# Grüneisen tensor and anisotropic thermal expansion

A crystal axis can shrink on heating even when every vibrational mode pushes outward along every axis. The six problems below derive the law behind this and apply it to a model of zinc.

**Conventions.** Strain $\varepsilon_{ij}$ is small and measured from the stress-free crystal at the temperature of interest. Tensile stress is positive. Repeated indices are summed, and derivatives with respect to $\varepsilon_{ij}$ treat the nine components as independent. The Helmholtz energy $f$, the entropy $S$ and the heat capacity at constant strain $c_\varepsilon$ all refer to unit volume of the reference state. $C_{ijkl}$ and $s_{ijkl}$ are the isothermal stiffness and compliance; with two indices they are in Voigt notation.

## Problem 1: From thermal stress to thermal expansion

A clamped crystal is heated. Define the thermal stress coefficient $\beta_{ij}=-(\partial\sigma_{ij}/\partial T)_\varepsilon$. Express it through the entropy, and find the expansion tensor $\alpha_{ij}=(\partial\varepsilon_{ij}/\partial T)_{\sigma=0}$ of the free crystal.

**Solution.** The differential of the Helmholtz energy is

$$df=-S\,dT+\sigma_{ij}\,d\varepsilon_{ij}.$$

Equality of the mixed second derivatives gives

$$\beta_{ij}=-\frac{\partial^2 f}{\partial T\,\partial\varepsilon_{ij}}=\left(\frac{\partial S}{\partial\varepsilon_{ij}}\right)_T .$$

A small change of strain and temperature changes the stress by

$$d\sigma_{ij}=C_{ijkl}\,d\varepsilon_{kl}-\beta_{ij}\,dT .$$

The free crystal has $d\sigma_{ij}=0$. Multiplication by the compliance then yields

$$\alpha_{ij}=s_{ijkl}\,\beta_{kl}.$$

Expansion is thus the elastic response to the release of thermal stress. Each strain component responds to all the stress components to which the compliance couples it.

## Problem 2: The Grüneisen tensor of the modes

In the quasi-harmonic model, the vibrations are independent oscillators whose frequencies $\omega_n$ depend on strain but not explicitly on temperature. Vibrations are taken as the sole source of entropy. Define

$$\gamma_{ij}(n)=-\frac{\partial\ln\omega_n}{\partial\varepsilon_{ij}},\qquad \gamma_{ij}=\frac{\beta_{ij}}{c_\varepsilon}.$$

Show that $\gamma_{ij}$ is an average of the mode values weighted by heat capacity.

**Solution.** One oscillator has the free energy

$$F_n=\tfrac12\hbar\omega_n+k_BT\ln\!\left(1-e^{-\hbar\omega_n/k_BT}\right).$$

Its entropy $S_n=-\partial F_n/\partial T$ depends on frequency and temperature through the ratio $x_n=\hbar\omega_n/k_BT$ alone. Heating lowers $x_n$ and a rise in frequency increases it, so

$$c_n=T\frac{\partial S_n}{\partial T}=-x_n\frac{dS_n}{dx_n},\qquad
\frac{\partial S_n}{\partial\varepsilon_{ij}}=x_n\frac{dS_n}{dx_n}\,\frac{\partial\ln\omega_n}{\partial\varepsilon_{ij}}=c_n\gamma_{ij}(n).$$

Carrying out the derivatives gives the mode heat capacity

$$c_n=k_B\,E(x_n),\qquad E(x)=\frac{(x/2)^2}{\sinh^2(x/2)} .$$

Summing over the modes and dividing by the reference volume $V_0$ gives $\beta_{ij}=V_0^{-1}\sum_n c_n\gamma_{ij}(n)$ and $c_\varepsilon=V_0^{-1}\sum_n c_n$. The volume cancels in the ratio:

$$\gamma_{ij}=\frac{\sum_n c_n\gamma_{ij}(n)}{\sum_n c_n},\qquad
\alpha_{ij}=c_\varepsilon\,s_{ijkl}\,\gamma_{kl}.$$

Temperature enters $\gamma_{ij}$ through the weights $c_n$. If different modes have different Grüneisen tensors, a change of these weights can change the anisotropy of the thermal stress.

## Problem 3: Axial crystals

Take a trigonal, tetragonal or hexagonal crystal with its main axis $c$ along direction 3. Reduce the tensor law to two equations, and write them with stiffnesses.

**Solution.** Symmetry leaves $\gamma_{11}=\gamma_{22}=\gamma_a$ and $\gamma_{33}=\gamma_c$, with no off-diagonal components. The expansion tensor has the same form, with entries $\alpha_a$ and $\alpha_c$. Hence

$$\alpha_a=c_\varepsilon\left[(s_{11}+s_{12})\gamma_a+s_{13}\gamma_c\right],\qquad
\alpha_c=c_\varepsilon\left[2s_{13}\gamma_a+s_{33}\gamma_c\right].$$

Here $\gamma_a$ belongs to a strain along one basal direction. An equal strain along both basal directions changes the weighted mean of $\ln\omega_n$ by $-2\gamma_a$ per unit strain.

To find the compliances, set the stress to zero in the stiffness form. Any stiffness that couples shear stress to basal normal strain multiplies $\varepsilon_{11}-\varepsilon_{22}$, which is zero here. Two equations remain:

$$(C_{11}+C_{12})\alpha_a+C_{13}\alpha_c=c_\varepsilon\gamma_a,\qquad
2C_{13}\alpha_a+C_{33}\alpha_c=c_\varepsilon\gamma_c .$$

With the determinant $\Delta=(C_{11}+C_{12})C_{33}-2C_{13}^2$, their solution is

$$\alpha_a=\frac{c_\varepsilon}{\Delta}\left(C_{33}\gamma_a-C_{13}\gamma_c\right),\qquad
\alpha_c=\frac{c_\varepsilon}{\Delta}\left[(C_{11}+C_{12})\gamma_c-2C_{13}\gamma_a\right].$$

Comparison with the compliance form gives $s_{11}+s_{12}=C_{33}/\Delta$, $s_{13}=-C_{13}/\Delta$ and $s_{33}=(C_{11}+C_{12})/\Delta$.

## Problem 4: When does an axis contract?

Let $\gamma_a$, $\gamma_c$ and $C_{13}$ be positive, and let the crystal be mechanically stable. Find the condition for each expansion coefficient to be negative. Can both be negative together?

**Solution.** For strains $\varepsilon_{11}=\varepsilon_{22}=\varepsilon_a$ and $\varepsilon_{33}=\varepsilon_c$ the elastic energy density is

$$w=(C_{11}+C_{12})\varepsilon_a^2+2C_{13}\varepsilon_a\varepsilon_c+\tfrac12C_{33}\varepsilon_c^2 .$$

Stability requires $w>0$ for every nonzero strain, so $C_{11}+C_{12}>0$, $C_{33}>0$ and $\Delta>0$. The signs of the expansion coefficients then follow from the brackets in Problem 3:

$$\alpha_a<0\iff\frac{\gamma_c}{\gamma_a}>\frac{C_{33}}{C_{13}},\qquad
\alpha_c<0\iff\frac{\gamma_c}{\gamma_a}<\frac{2C_{13}}{C_{11}+C_{12}} .$$

The condition $\Delta>0$ places the second threshold below the first. The two inequalities therefore exclude each other, and at most one of the coefficients is negative.

## Problem 5: Two groups of modes

A model crystal has $N$ atoms per unit volume. Group 1 holds $N$ modes and group 2 holds $2N$ modes. In group $j$ the density of modes grows as $\omega^2$ up to the cutoff $k_B\theta_j/\hbar$, and all modes share the symmetry-averaged values $\gamma_{a,j}$ and $\gamma_{c,j}$. Find the Grüneisen tensor and its limits at low and high temperature.

**Solution.** With $u=\hbar\omega/k_B\theta_j$, the mean of $E$ over group $j$ is $D_j=D(\theta_j/T)$, where

$$D(y)=3\int_0^1u^2E(yu)\,du .$$

The heat capacity and the weighted averages are

$$c_\varepsilon=Nk_B(D_1+2D_2),\qquad
\gamma_i=\frac{D_1\gamma_{i,1}+2D_2\gamma_{i,2}}{D_1+2D_2},\quad i=a,c .$$

At high temperature $E\to1$, so $D_j\to1$ and $\gamma_i\to(\gamma_{i,1}+2\gamma_{i,2})/3$.

At low temperature, substitute $x=yu$ and expand $E(x)=x^2\sum_{m\ge1}m\,e^{-mx}$. As $y\to\infty$,

$$D(y)\to\frac{3}{y^3}\sum_{m=1}^{\infty}m\,\frac{4!}{m^5}=\frac{4\pi^4}{5y^3}.$$

Let $q=\theta_2/\theta_1$. The weights of the two groups then approach the ratio $q^3:2$, and

$$\gamma_i\to\frac{q^3\gamma_{i,1}+2\gamma_{i,2}}{q^3+2}.$$

The low-temperature heat capacity takes the one-parameter Debye form

$$c_\varepsilon\to\frac{12\pi^4}{5}Nk_B\left(\frac{T}{\theta_D}\right)^3,\qquad
\frac{3}{\theta_D^3}=\frac1{\theta_1^3}+\frac2{\theta_2^3}.$$

For $q>1$, group 1 has a larger share of the heat capacity in the cold limit than in the hot limit.

## Problem 6: A zinc model with negative basal expansion

Apply the chain to hexagonal zinc. The stiffnesses at room temperature, compiled by Blaschke, are $C_{11}=$ 163.68 GPa, $C_{12}=$ 36.4 GPa, $C_{13}=$ 53 GPa and $C_{33}=$ 63.47 GPa. The Debye temperature is 327 K (listed by Wikipedia, temperature not stated).

The model treats the stiffnesses as isothermal and holds them fixed at all temperatures. It identifies the listed Debye temperature with $\theta_D$ of Problem 5 and keeps both cutoffs fixed. The atom density 6.5 × 10²⁸ m⁻³ and the ratio $q=$ 2 are assumed, as are the mode parameters:

| Group | $\gamma_a$ (assumed) | $\gamma_c$ (assumed) |
|---|---|---|
| 1, low cutoff | 1.5 | 2.5 |
| 2, high cutoff | 2.5 | 1.7 |

Find the sign of $\alpha_a$ in both temperature limits, the expansion at 20 K, 100 K and 300 K, and a temperature at which $\alpha_a$ vanishes.

**Solution.**

*Elastic thresholds.* The stiffnesses give $s_{11}+s_{12}=$ 0.00896 GPa⁻¹, $s_{13}=$ −0.00748 GPa⁻¹ and $s_{33}=$ 0.0283 GPa⁻¹. By Problem 4, $\alpha_a$ is negative when $\gamma_c/\gamma_a$ exceeds 1.20, and $\alpha_c$ is negative when the ratio is below 0.530.

*Temperature limits.* The relation for $\theta_D$ gives

$$\theta_1=\theta_D\left(\frac{1+2/q^3}{3}\right)^{1/3},\qquad \theta_2=q\theta_1,$$

so the cutoffs are 244 K and 488 K. The ratio $\gamma_c/\gamma_a$ tends to 1.38 in the cold limit and to 0.908 in the hot limit. The first value lies above the threshold for basal contraction and the second lies below it. Thus $\alpha_a$ is negative at sufficiently low temperature and positive at sufficiently high temperature.

*Expansion coefficients.* Evaluating $D_1$ and $D_2$ and inserting the averages in the law for axial crystals gives the model's values:

| $T$ (K) | $\gamma_a$ | $\gamma_c$ | $\alpha_a$ (K⁻¹) | $\alpha_c$ (K⁻¹) |
|---|---|---|---|---|
| 20 | 1.70 | 2.34 | −1.08 × 10⁻⁷ | 1.94 × 10⁻⁶ |
| 100 | 2.00 | 2.10 | 3.08 × 10⁻⁶ | 3.99 × 10⁻⁵ |
| 300 | 2.14 | 1.98 | 1.07 × 10⁻⁵ | 5.86 × 10⁻⁵ |

*Origin of the contraction.* At 20 K the basal thermal stress contributes $c_\varepsilon(s_{11}+s_{12})\gamma_a=$ 7.28 × 10⁻⁷ K⁻¹ to $\alpha_a$. The axial thermal stress contributes $c_\varepsilon s_{13}\gamma_c=$ −8.36 × 10⁻⁷ K⁻¹. Its release stretches the $c$ axis and, because $s_{13}$ is negative, draws the basal plane inward. This contraction outweighs the direct basal expansion, although both components of the Grüneisen tensor are positive. The volume still grows: $2\alpha_a+\alpha_c=$ 1.72 × 10⁻⁶ K⁻¹.

*Zero crossing.* Setting $C_{33}\gamma_a=C_{13}\gamma_c$ gives

$$D_1\left(C_{33}\gamma_{a,1}-C_{13}\gamma_{c,1}\right)+2D_2\left(C_{33}\gamma_{a,2}-C_{13}\gamma_{c,2}\right)=0 .$$

The first bracket is negative and the second is positive, so the groups drive the basal plane in opposite directions. Numerical solution gives a zero of $\alpha_a$ at $T=$ 60.6 K. For $\alpha_c$ the corresponding combination $(C_{11}+C_{12})\gamma_{c,j}-2C_{13}\gamma_{a,j}$ is positive in both groups, so the model's $c$ axis expands at every nonzero temperature.

The basal expansion coefficient $\alpha_a$ is plotted against temperature for $\theta_D=$ 327 K and $q=$ 2, with the stiffnesses, atom density and mode parameters fixed at the values above. On heating it first becomes more negative, passes through a minimum and then rises through zero at 60.6 K.

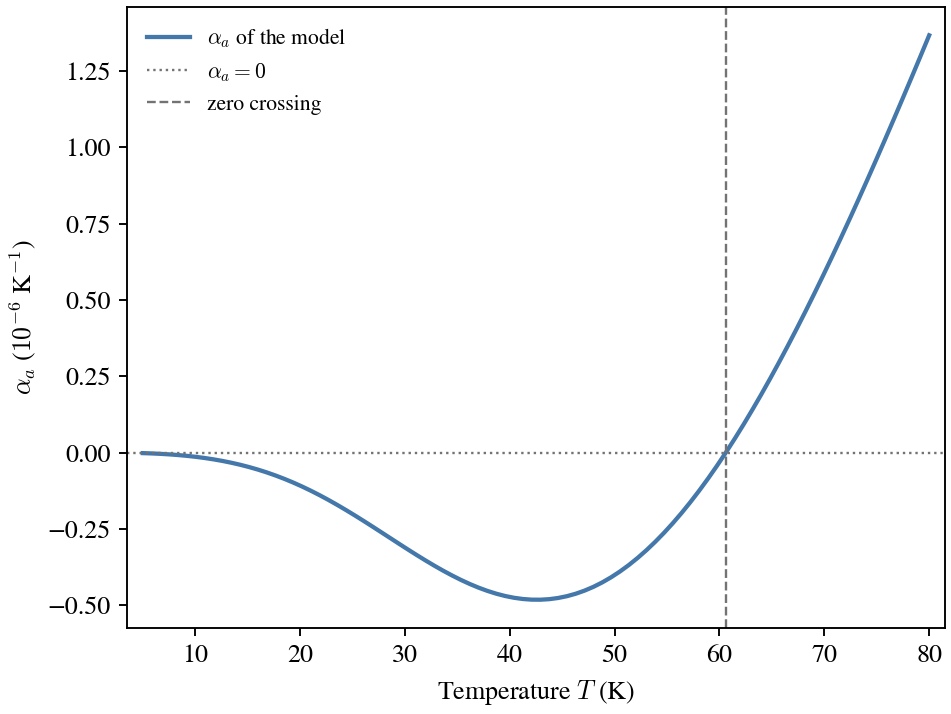

*Low-temperature law.* Inserting the cold limits of Problem 5 gives

$$\alpha_a\to\frac{12\pi^4}{5}Nk_B\left(\frac{T}{\theta_D}\right)^3\left[(s_{11}+s_{12})\gamma_a+s_{13}\gamma_c\right]_{T\to0}.$$

At 20 K this expression yields −1.09 × 10⁻⁷ K⁻¹, which agrees with the full integral to within 3 percent. The negative basal expansion of the model therefore vanishes as $T^3$ on cooling, with its sign set by the cold-limit Grüneisen ratio and the elastic threshold $C_{33}/C_{13}$.